\section*{Steady stress profile in a void-free blocked line}

A current pushes atoms along a metal line whose ends let no atoms pass. Stress then builds up until its gradient balances the push. For a line of length $L$ with uniform initial stress $s_0$, the steady stress at distance $x$ from the cathode end is
\begin{equation}
s_\infty(x)=s_0+G\left(\frac L2-x\right),\qquad G=\frac{e|Z^*|\rho j}{\Omega}.
\label{eq:result}
\end{equation}
The derivation below yields this profile from a force balance and the conservation of atoms. It then shows that the line approaches the profile from its initial state, and that the cathode value $s_0+GL/2$ bounds the tension everywhere and at all times.

\subsection*{Premises and sign conventions}

\begin{enumerate}
\item \textbf{Geometry.} The line is straight, with constant cross-section $A$. The cathode end is at $x=0$ and the anode end at $x=L$. Electrons drift from cathode to anode, towards $+x$. The symbol $j>0$ denotes the magnitude of the current density.
\item \textbf{Stress.} The stress $s(x,t)$ is hydrostatic, uniform over the cross-section, and positive in tension. At $t=0$ it equals $s_0$ everywhere, and the current is switched on.
\item \textbf{Uniform quantities.} The temperature $T$, resistivity $\rho$, current density $j$, effective charge number $Z^*$ and atomic volume $\Omega$ are constant along the line and in time. The charge number is negative, $Z^*=-|Z^*|$.
\item \textbf{Diffusivity.} The effective atomic diffusivity $D(x)$ is positive and smooth on $0\le x\le L$. It may vary along the line.
\item \textbf{Storage of atoms.} No void forms. Let $N(x,t)$ be the number of atoms per unit length and $N_0=A/\Omega$ its initial value. A change of $N$ changes the local stress linearly,
\begin{equation}
s-s_0=-B\,\frac{N-N_0}{N_0},
\label{eq:storage}
\end{equation}
with one effective modulus $B>0$ for the whole line. Removing atoms therefore raises the tension.
\item \textbf{Blocked boundaries.} No atoms cross the ends or the side walls. In a Cu line between Ta-lined vias, this premise treats the liners as impermeable to Cu.
\end{enumerate}

\subsection*{Step 1: the two forces on an atom}

The conventional current points towards $-x$, so Ohm's law gives the electric field $E_x=-\rho j$. The electromigration force is the effective charge times this field:
\begin{equation}
F=Z^*eE_x=(-|Z^*|)\,e\,(-\rho j)=e|Z^*|\rho j .
\end{equation}
It is positive and drives atoms from cathode to anode.

The second force comes from stress. Adding one atom to the lattice enlarges the stress-free volume of the metal by $\Omega$. Under a tension $s$, the surrounding material does the work $\Omega s$ during this enlargement. To first order in stress, the chemical potential of an atom is thus
\begin{equation}
\mu=\mu_{\mathrm{ref}}-\Omega s,
\end{equation}
where $\mu_{\mathrm{ref}}$ is constant along the line. The corresponding force is
\begin{equation}
-\frac{\partial\mu}{\partial x}=\Omega\,\frac{\partial s}{\partial x}.
\end{equation}
Atoms are therefore drawn towards regions of higher tension.

\subsection*{Step 2: the atomic flux}

For linear transport, the drift velocity is the total force times the mobility $D/(k_{\mathrm B}T)$. With the atomic density taken at its reference value $1/\Omega$, the flux towards $+x$ is
\begin{align}
J&=\frac1\Omega\,\frac{D}{k_{\mathrm B}T}
\left(e|Z^*|\rho j+\Omega\frac{\partial s}{\partial x}\right)\nonumber\\
&=\frac{D}{k_{\mathrm B}T}\left(G+\frac{\partial s}{\partial x}\right).
\label{eq:flux}
\end{align}
The second line takes $\Omega$ out of the bracket and uses the definition of $G$ in Eq.~\eqref{eq:result}. The quantity $G$ is a force per atomic volume, which has the dimension of a stress gradient.

\subsection*{Step 3: conservation of atoms}

The number of atoms in a short segment changes through the difference between inflow and outflow:
\begin{equation}
\frac{\partial N}{\partial t}=-A\,\frac{\partial J}{\partial x}.
\end{equation}
Differentiating Eq.~\eqref{eq:storage} in time and inserting this balance gives
\begin{equation}
\frac{\partial s}{\partial t}=-\frac{B}{N_0}\frac{\partial N}{\partial t}
=\frac{BA}{N_0}\frac{\partial J}{\partial x}=B\Omega\,\frac{\partial J}{\partial x}.
\label{eq:balance}
\end{equation}
It is convenient to define
\begin{equation}
\kappa(x)=\frac{D(x)B\Omega}{k_{\mathrm B}T},\qquad
q=B\Omega J=\kappa\left(G+\frac{\partial s}{\partial x}\right).
\end{equation}
The stress then obeys
\begin{equation}
\frac{\partial s}{\partial t}=\frac{\partial q}{\partial x},\qquad q(0,t)=q(L,t)=0.
\label{eq:evolution}
\end{equation}

\subsection*{Step 4: the slope of the steady profile}

In the steady state $\partial s/\partial t=0$, so Eq.~\eqref{eq:balance} makes $J$ independent of $x$. The ends are blocked, so this constant value is zero. Equation~\eqref{eq:flux} then reads
\begin{equation}
0=\frac{D(x)}{k_{\mathrm B}T}\left(G+\frac{ds_\infty}{dx}\right).
\end{equation}
Since $D(x)>0$, the bracket must vanish at every $x$:
\begin{equation}
\frac{ds_\infty}{dx}=-G,\qquad s_\infty(x)=c-Gx .
\label{eq:slope}
\end{equation}
The diffusivity has dropped out, even if it varies along the line. The constant $c$ is still free, because the force balance fixes stress differences but not the stress level.

\subsection*{Step 5: the stress level}

The level follows from the fixed number of atoms. Integrating Eq.~\eqref{eq:evolution} over the line gives
\begin{equation}
\frac{d}{dt}\int_0^L s\,dx=q(L,t)-q(0,t)=0 .
\end{equation}
The mean stress therefore keeps its initial value $s_0$. Applied to Eq.~\eqref{eq:slope}, this condition reads
\begin{equation}
s_0=\frac1L\int_0^L(c-Gx)\,dx=c-\frac{GL}{2},
\end{equation}
so $c=s_0+GL/2$. Inserting $c$ into Eq.~\eqref{eq:slope} gives Eq.~\eqref{eq:result}. The end values are
\begin{equation}
s_\infty(0)=s_0+\frac{GL}{2},\qquad s_\infty(L)=s_0-\frac{GL}{2},
\end{equation}
and the steady stress at the midpoint is $s_0$. The modulus $B$ is absent from the profile because it is the same along the whole line.

\subsection*{Step 6: the line approaches this profile}

Let $w=s-s_\infty$ be the deviation from the steady profile. Since $\partial s_\infty/\partial x=-G$, the scaled flux is $q=\kappa\,\partial w/\partial x$, and $\partial w/\partial t=\partial q/\partial x$. Multiplying by $w$, integrating over the line, and integrating by parts with $q=0$ at the ends gives
\begin{equation}
\frac{d}{dt}\int_0^L w^2dx=-2\int_0^L\kappa\left(\frac{\partial w}{\partial x}\right)^2dx .
\end{equation}
The mean of $w$ is zero, because $s$ and $s_\infty$ both have mean $s_0$. For such functions the Poincar\'e inequality states
\begin{equation}
\int_0^L\left(\frac{\partial w}{\partial x}\right)^2dx\ \ge\ \frac{\pi^2}{L^2}\int_0^L w^2dx .
\end{equation}
Let $\kappa_{\min}>0$ be the smallest value of $\kappa$ on the line. At $t=0$ the deviation is $-G(L/2-x)$, whose square integrates to $G^2L^3/12$. Hence
\begin{equation}
\int_0^L w^2dx\ \le\ \frac{G^2L^3}{12}\,
\exp\left(-\frac{2\pi^2\kappa_{\min}t}{L^2}\right).
\end{equation}
The deviation tends to zero in the mean-square sense. Diffusivity thus enters the rate of approach, while the end state is independent of it.

\subsection*{Step 7: the cathode value bounds the tension}

A void criterion needs the highest tension during the whole build-up. Because $\kappa$ does not depend on time, differentiating $q$ gives
\begin{equation}
\frac{\partial q}{\partial t}=\kappa\,\frac{\partial}{\partial x}\frac{\partial s}{\partial t}
=\kappa\,\frac{\partial^2q}{\partial x^2}.
\end{equation}
This is a diffusion equation. Initially $q=\kappa G>0$ inside the line, and $q=0$ at the ends. By the minimum principle for diffusion equations, $q\ge0$ at all later times. Two inequalities follow.

First, $q\ge0$ means $\partial s/\partial x\ge-G$. For a chosen point $a<L$ and any $x\ge a$, this gives $s(x,t)\ge s(a,t)-G(x-a)$. Integration from $a$ to $L$ yields
\begin{equation}
\int_a^L s\,dx\ \ge\ s(a,t)(L-a)-\frac G2(L-a)^2 .
\end{equation}
Second, the section from $a$ to $L$ gains atoms through its left face and loses none, so its integrated stress cannot rise:
\begin{equation}
\frac{d}{dt}\int_a^Ls\,dx=-q(a,t)\le0
\quad\Rightarrow\quad \int_a^Ls\,dx\le s_0(L-a).
\end{equation}
Combining the two and dividing by $L-a$ gives
\begin{equation}
s(a,t)\le s_0+\frac G2(L-a)\le s_0+\frac{GL}{2}.
\end{equation}
By continuity the bound holds at $a=L$ too. No point of the line exceeds the steady cathode stress at any time.

Suppose that a void forms when the tension reaches a threshold $s_c>s_0$. The line then stays void-free if $s_0+GL/2<s_c$. Inserting $G$ and solving for the product of current density and length gives
\begin{equation}
jL<\frac{2\Omega\,(s_c-s_0)}{e|Z^*|\rho}.
\label{eq:jl}
\end{equation}

\subsection*{Numerical illustration: a Cu line between Ta-lined vias}

Consider a model line of length 50~$\mu$m carrying 10⁶~A/cm$^2$. The assumed parameters are $|Z^*|=$~1, $\rho=$~30~ohm\,nm, $\Omega=$~0.012~nm$^3$, an initial tension $s_0=$~150~MPa and a void threshold $s_c=$~400~MPa. The stresses below are results of this model.

The stress gradient has the magnitude $G=$~4.01~MPa/$\mu$m, and half the stress span is $GL/2=$~100~MPa. Equation~\eqref{eq:result} gives the following profile.

\begin{center}
\begin{tabular}{lcc}
\hline
Position & $x$ ($\mu$m) & $s_\infty$ (MPa)\\
\hline
Cathode end & 0 & 250\\
First quarter point & 12.5 & 200\\
Midpoint & 25 & 150\\
Third quarter point & 37.5 & 99.9\\
Anode end & 50 & 49.9\\
\hline
\end{tabular}
\end{center}

The whole line remains in tension, and the cathode stress lies below the assumed threshold. Equivalently, the product $jL=$~5000~A/cm lies below the limit of 12483~A/cm from Eq.~\eqref{eq:jl}.

Step 6 is illustrated by the stress along this line at successive scaled times $\kappa t/L^2$, calculated for a uniform diffusivity with $L=$~50~$\mu$m, $G=$~4.01~MPa/$\mu$m and $s_0=$~150~MPa held fixed. The stress first changes near the two ends, and the curves then approach the straight steady profile. The tension stays below the steady cathode value of 250~MPa throughout the build-up, as Step 7 requires.

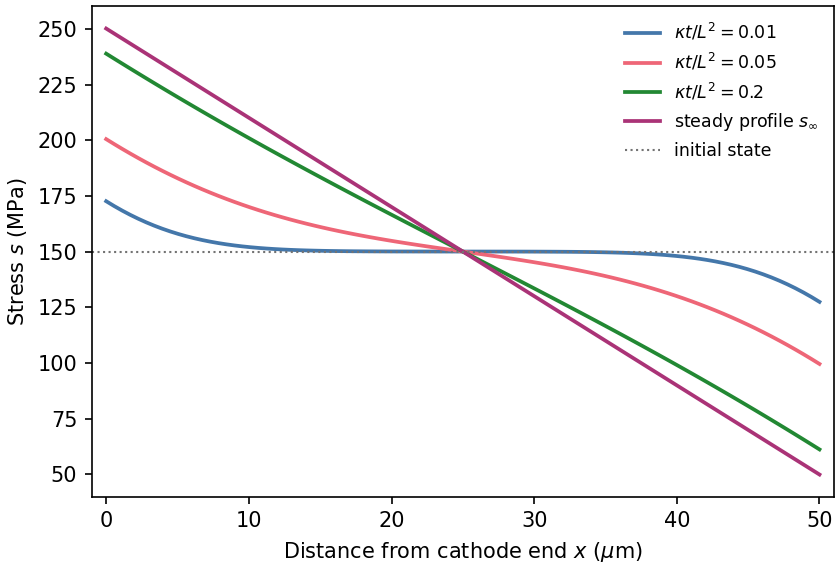

The amount of displaced copper does depend on $B$. By Eq.~\eqref{eq:storage}, the cathode half loses as many atoms as an initial line segment of length
\begin{equation}
\delta=\int_0^{L/2}\frac{s_\infty-s_0}{B}\,dx=\frac{GL^2}{8B}.
\end{equation}
To estimate $B$, assume rigid surroundings and isotropic stress-free growth. Each segment then keeps its volume, so a relative gain of atoms is offset by an equal elastic compression. This makes $B$ the bulk modulus of Cu. For a cubic crystal, equal strains $\varepsilon$ along the three axes produce the stress $(C_{11}+2C_{12})\varepsilon$ and the dilation $3\varepsilon$, so
\begin{equation}
B=\frac{C_{11}+2C_{12}}{3}.
\end{equation}
The compiled room-temperature values listed by Blaschke, $C_{11}=$~168.3~GPa and $C_{12}=$~121.2~GPa, give $B=$~137~GPa. With this modulus, $\delta=$~9.14~nm: this is the net length of copper that passes from the cathode half to the anode half as the steady profile develops.